# Alloy dose and residual resistivity of a self-formed barrier

I want two numbers for a copper–magnesium line that grows its own oxide barrier: the solute fraction the alloy needs at the start, and the resistivity that the unused solute adds at the end. I build both from an atom count and a scattering rate.

**Conventions.** The trench has width $w$ and height $H$, and the alloy fills it before the reaction. All quantities are uniform along the line. The alloy holds $N$ atoms per volume, and a fraction $c_0$ of them is solute. The oxide has thickness $d$ and holds $n$ solute atoms per volume. It covers the floor and both side walls, lies on the dielectric side of the original trench wall, and has square outer corners. The top face is closed to solute, so the filled trench is the one source of solute for the oxide. Host atoms stay in the metal. Fractions are atomic fractions. I give resistivities in Ω nm, where 10 Ω nm equal 1 μΩ cm.

## Problem 1. The cross-section of the oxide

**Task.** Find the area $A$ of the oxide in the plane normal to the line.

**Solution.** I let the oxide grow outward from thickness zero. When its thickness is $s$, its outer boundary consists of a floor of length $w+2s$ and two walls of length $H+s$. The total length is
$$P(s)=(w+2s)+2(H+s)=w+2H+4s .$$
A further increment $ds$ adds the area $P(s)\,ds$, up to terms of order $ds^2$. Hence
$$A=\int_0^d (w+2H+4s)\,ds=d\,(w+2H)+2d^2 .$$

A second route gives the same area. The outer rectangle measures $w+2d$ by $H+d$, and the trench takes $wH$ out of it:
$$(w+2d)(H+d)-wH=wd+2Hd+2d^2 .$$

The first term is the coated length times the thickness. The term $2d^2$ is the pair of corner squares, each of area $d^2$. The corners raise the area by the fraction $2d/(w+2H)$, which tends to zero for a thin layer.

## Problem 2. The solute that stays behind

**Task.** Find the solute fraction $c$ of the metal after the oxide has formed, and the smallest dose $c_0$ that can supply the oxide.

**Solution.** I count atoms per length of line. Before the reaction the metal holds $NwH$ atoms, of which $c_0NwH$ are solute. The oxide takes up $nA$ solute atoms. I express this uptake as a fraction of the original atom number:
$$q=\frac{nA}{NwH}=\frac{n\,[\,d(w+2H)+2d^2\,]}{NwH}.$$
The metal keeps $(c_0-q)NwH$ solute atoms. Its total atom number has also fallen, to $(1-q)NwH$. The residual fraction is the ratio of the two:
$$c=\frac{c_0-q}{1-q}.$$

A count of solute atoms cannot be negative, so the oxide can reach the thickness $d$ if and only if
$$c_0\ge q .$$
The uptake $q$ is therefore the minimum dose. At $c_0=q$ the metal ends free of solute.

The denominator can be put into a simple form. Multiplying the result by $1-q$ gives $c_0-q=c-qc$, so
$$c-(c_0-q)=qc .$$
The plain difference $c_0-q$ lies below the true residual fraction by the fraction $q$ of that residual. When $q\ll1$ and $d\ll w+2H$, I may drop both this correction and the corners, which leaves the thin-layer form
$$c\simeq c_0-\frac{n\,d\,(w+2H)}{N\,w\,H}.$$

The two corrections have opposite signs. The corners take more solute and lower $c$. The loss of atoms from the metal raises the fraction that the remaining solute represents.

## Problem 3. What a fixed dose can feed

**Task.** For a given $c_0$, find the thickest oxide that the line can supply, and the narrowest line that can supply an oxide of thickness $d$ at fixed height.

**Solution.** Both limits follow from $q=c_0$.

For the thickness, I write $P_0=w+2H$ and $S=c_0NwH/n$. The quantity $S$ is the oxide area that the whole solute content could fill. The condition becomes
$$2d^2+P_0d-S=0 ,$$
and its positive root is
$$d_{\max}=\frac{-P_0+\sqrt{P_0^2+8S}}{4}=\frac{2S}{P_0+\sqrt{P_0^2+8S}} .$$
Since the square root exceeds $P_0$, the second form shows that $d_{\max}<S/P_0$. The corners thus make the limit smaller than the thin-layer estimate.

For the width, I sort the uptake by its dependence on $w$:
$$q(w)=\frac nN\left[\frac dH+\frac{2d}{w}\left(1+\frac dH\right)\right].$$
The first term comes from the floor, which grows in proportion to the metal above it. The second comes from the walls and corners, whose area does not depend on $w$. Setting $q(w)=c_0$ gives
$$w_{\min}=\frac{2d\,(1+d/H)}{c_0N/n-d/H},$$
provided that $c_0N/n>d/H$. If this proviso fails, the floor alone asks for at least as much solute as the metal above it contains, and no finite width suffices.

The residual fraction falls as the uptake grows, because
$$\frac{dc}{dq}=-\frac{1-c_0}{(1-q)^2}<0 .$$
The uptake $q(w)$ falls with $w$. So when lines of different widths are filled with the same alloy to the same height and receive the same oxide, the wider line keeps the larger solute fraction. For $w\to\infty$ the uptake tends to $nd/(NH)$.

## Problem 4. From solute fraction to resistivity

**Task.** Show that randomly placed solute atoms add a resistivity $\alpha c$ in the dilute limit, and find the next term in $c$.

**Solution.** I use free electrons with mass $m$ and density $n_e$, both independent of $c$. A solute atom at site $\mathbf R_j$ adds a weak, spherically symmetric potential $u(\mathbf r-\mathbf R_j)$ to that of the host. Each of the $M=NV$ sites in a volume $V$ is occupied by solute independently, with probability $c$. Let $\eta_j$ be 1 on a solute site and 0 on a host site. The added potential is
$$U(\mathbf r)=\sum_j c\,u(\mathbf r-\mathbf R_j)+\sum_j(\eta_j-c)\,u(\mathbf r-\mathbf R_j).$$

The first sum has the period of the lattice. It belongs to the perfect crystal and causes no decay of the current. The second sum scatters. Between plane waves that differ by the wave vector $\mathbf K$, its matrix element is
$$U_{\mathbf K}=\frac{\tilde u(\mathbf K)}{V}\sum_j(\eta_j-c)\,e^{-i\mathbf K\cdot\mathbf R_j},$$
where $\tilde u$ is the Fourier integral of $u$. In the mean square, the cross terms between different sites vanish, since the occupations are independent and $\langle\eta_j-c\rangle=0$. Each diagonal term gives
$$\langle(\eta_j-c)^2\rangle=c(1-c)^2+(1-c)c^2=c(1-c).$$
Therefore
$$\langle|U_{\mathbf K}|^2\rangle=\frac{N}{V}\,|\tilde u(\mathbf K)|^2\,c(1-c).$$

Fermi's golden rule, with the weight $1-\cos\theta$ for the loss of forward momentum, yields the relaxation rate
$$\frac1{\tau_s}=c(1-c)\,\frac{2\pi N}{\hbar V}\sum_{\mathbf k'}|\tilde u(\mathbf k'-\mathbf k)|^2(1-\cos\theta)\,\delta(E_{\mathbf k'}-E_{\mathbf k}).$$
I assume that this rate adds to the rate $1/\tau_0$ of all other processes. With $\rho=m/(n_ee^2\tau)$ the resistivities add as well:
$$\rho=\rho_0+\rho_s,\qquad \rho_s=\alpha\,c(1-c).$$
The coefficient $\alpha$ collects all factors that do not depend on $c$. To first order in $c$,
$$\rho_s\simeq\alpha c .$$
So $\alpha$ is the added resistivity per unit solute fraction in the dilute limit, and the next term is $-\alpha c^2$. The linear law exceeds the product law by the fraction $c/(1-c)$ of the latter.

## Problem 5. Solute that is spread unevenly

**Task.** The atom count fixes the mean fraction $\bar c$ and leaves the profile open. Find how the profile enters the resistivity for a current along the line.

**Solution.** I take a local Ohm's law with $\rho(x)=\rho_0+\alpha c(x)$ and a profile that is constant along the line. The steady electric field has no curl, so its component $E$ along the line is the same at each point of the cross-section. The mean current density is $E\langle1/\rho\rangle$, and the line acts as a conductor of resistivity
$$\rho_{\rm eff}=\frac1{\langle1/\rho\rangle}.$$

The function $1/\rho$ is convex for positive $\rho$. Jensen's inequality then gives $\langle1/\rho\rangle\ge1/\langle\rho\rangle$, and so
$$\rho_{\rm eff}\le\rho_0+\alpha\bar c .$$
The even distribution gives the largest resistivity for a given mean. The value $\alpha\bar c$ is thus an upper bound on the added resistivity within the linear local law.

To see the size of the difference, I take a profile that is depleted at the side walls:
$$c(x)=\bar c\left[1-\varepsilon\cos\frac{2\pi x}{w}\right],\qquad 0\le x\le w,\quad 0\le\varepsilon\le1 .$$
With $a=\rho_0+\alpha\bar c$, $b=\varepsilon\alpha\bar c$ and $\theta=2\pi x/w$, I need the mean of $1/(a-b\cos\theta)$ over one period. The substitution $t=\tan(\theta/2)$, on the period from $-\pi$ to $\pi$, gives
$$\int_{-\pi}^{\pi}\frac{d\theta}{a-b\cos\theta}=\int_{-\infty}^{\infty}\frac{2\,dt}{(a-b)+(a+b)t^2}=\frac{2\pi}{\sqrt{a^2-b^2}} .$$
The effective resistivity is therefore
$$\rho_{\rm eff}=\sqrt{a^2-b^2}=\sqrt{(\rho_0+\alpha\bar c)^2-(\varepsilon\alpha\bar c)^2}.$$
For small $b$ it equals $a-b^2/(2a)$ up to higher orders. The profile enters at second order in $\varepsilon$, and at first order the mean fraction alone fixes the result.

## Problem 6. The window for the dose

**Task.** The added resistivity may not exceed $\rho_t$, and the dose can be set to within $\pm\delta$. Find the permitted doses and the condition on $\delta$. Find also how the added resistivity responds to the oxide thickness.

**Solution.** I use the linear law with an even distribution, which Problem 5 identifies as the upper bound. The limit $\alpha c\le\rho_t$ means $c\le\rho_t/\alpha$. Solving $c=(c_0-q)/(1-q)$ for the dose gives $c_0=q+(1-q)c$. Together with the supply condition this yields the window
$$q\le c_0\le q+(1-q)\frac{\rho_t}{\alpha}.$$
Below the window the oxide cannot reach its thickness. Above it the residual solute adds too much resistivity.

The full spread $2\delta$ must fit into the window, so
$$\delta\le\frac{(1-q)\,\rho_t}{2\alpha}.$$
The dose with equal margins on both sides is the centre of the window,
$$c_0^{*}=q+\frac{(1-q)\,\rho_t}{2\alpha}.$$

For the thickness I use the chain rule with $dc/dq$ from Problem 3 and $dA/dd=w+2H+4d$ from Problem 1:
$$\frac{d(\alpha c)}{dd}=-\alpha\,\frac{1-c_0}{(1-q)^2}\;\frac{n\,(w+2H+4d)}{NwH}.$$
At a fixed dose a thicker oxide leaves a purer metal, until the thickness reaches $d_{\max}$.

## Problem 7. The copper–magnesium line

**Task.** A line is 80 nm wide and 160 nm high. It is filled with a Cu–Mg alloy that contains 4.5 atomic percent Mg, and it forms a magnesium oxide of 2 nm, at which thickness growth stops. Find the minimum dose, the residual fraction and the added resistivity. Compare with a line 400 nm wide made from the same alloy at the same height. Then correct the dose for a limit of 3 Ω nm and a dose tolerance of ±0.2 atomic percent.

**Solution.** I treat a model line with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| atoms per volume in the alloy, $N$ | 8.5 × 10²² cm⁻³ |
| Mg atoms per volume in the oxide, $n$ | 5 × 10²² cm⁻³ |
| added resistivity per unit fraction, $\alpha$ | 600 Ω nm |
| resistivity of the solute-free line, $\rho_0$ | 25 Ω nm |

The results below belong to this model.

*Atom count.* The oxide area is $A=$ 808 nm². Per nanometre of line, the metal starts with 48960 Mg atoms, and the oxide takes 40400 of them. The uptake, which is also the minimum dose, is
$q=$ 3.71 atomic percent.
The chosen dose lies above it, so the oxide can form in full. The residual fraction is
$c=$ 0.817 atomic percent.

*Added resistivity.* The linear law gives
$\alpha c=$ 4.90 Ω nm,
which is 19.6 percent of $\rho_0$. The product law of Problem 4 gives 4.86 Ω nm. Before the reaction the same product law gives 25.8 Ω nm, so the formation of the oxide removes most of the solute resistivity.

*Thin-layer form.* Without the corners and without the loss of atoms from the metal, the added resistivity would be 4.94 Ω nm. This lies slightly above the full linear result, since here the corners outweigh the loss of atoms.

*Uneven solute.* If the Mg vanishes at the side walls and follows the cosine profile with $\varepsilon=1$, the added resistivity is $\rho_{\rm eff}-\rho_0=$ 4.50 Ω nm. It stays below the even value, as the bound demands.

*Reach of the dose.* The solute content could feed an oxide of at most 2.42 nm in this line. At the same height and the required oxide thickness, the narrowest line that this alloy can supply is 63.3 nm wide. At the required thickness, the added resistivity falls at a rate of 11.6 Ω nm per nanometre of further oxide.

*The wider line.* The line of 400 nm gives up 1.33 atomic percent to its oxide and keeps 3.21 atomic percent. The linear law then adds 19.3 Ω nm, which is 3.93 times the value of the narrow line. The product law gives 18.7 Ω nm. A dose that suits the narrow line thus leaves the wider one with more solute resistivity.

The line width $w$ is varied in the plot of the added resistivity $\alpha c$, with the height fixed at 160 nm, the oxide thickness at 2 nm and the dose at 4.5 atomic percent. The curve climbs steeply just above the narrowest line that the alloy can supply and flattens towards large widths. It already lies above the limit of 3 Ω nm at the width of the narrow line.

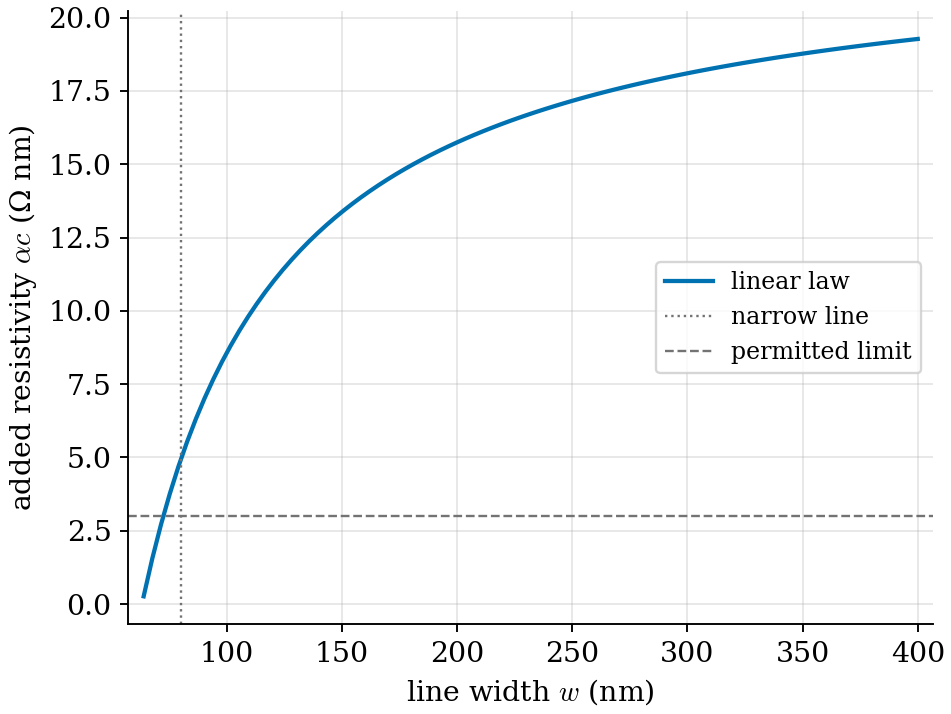

*Corrected dose.* For the limit of 3 Ω nm in the narrow line, the window runs from 3.71 to 4.19 atomic percent. The original dose lies above it. The window is wider than the full spread of the dose, so the tolerance can be met. Its centre is
$c_0^{*}=$ 3.95 atomic percent.
At this dose the residual Mg adds 1.50 Ω nm, half the permitted value. With the stated tolerance, each dose around this centre supplies the full oxide and respects the resistivity limit.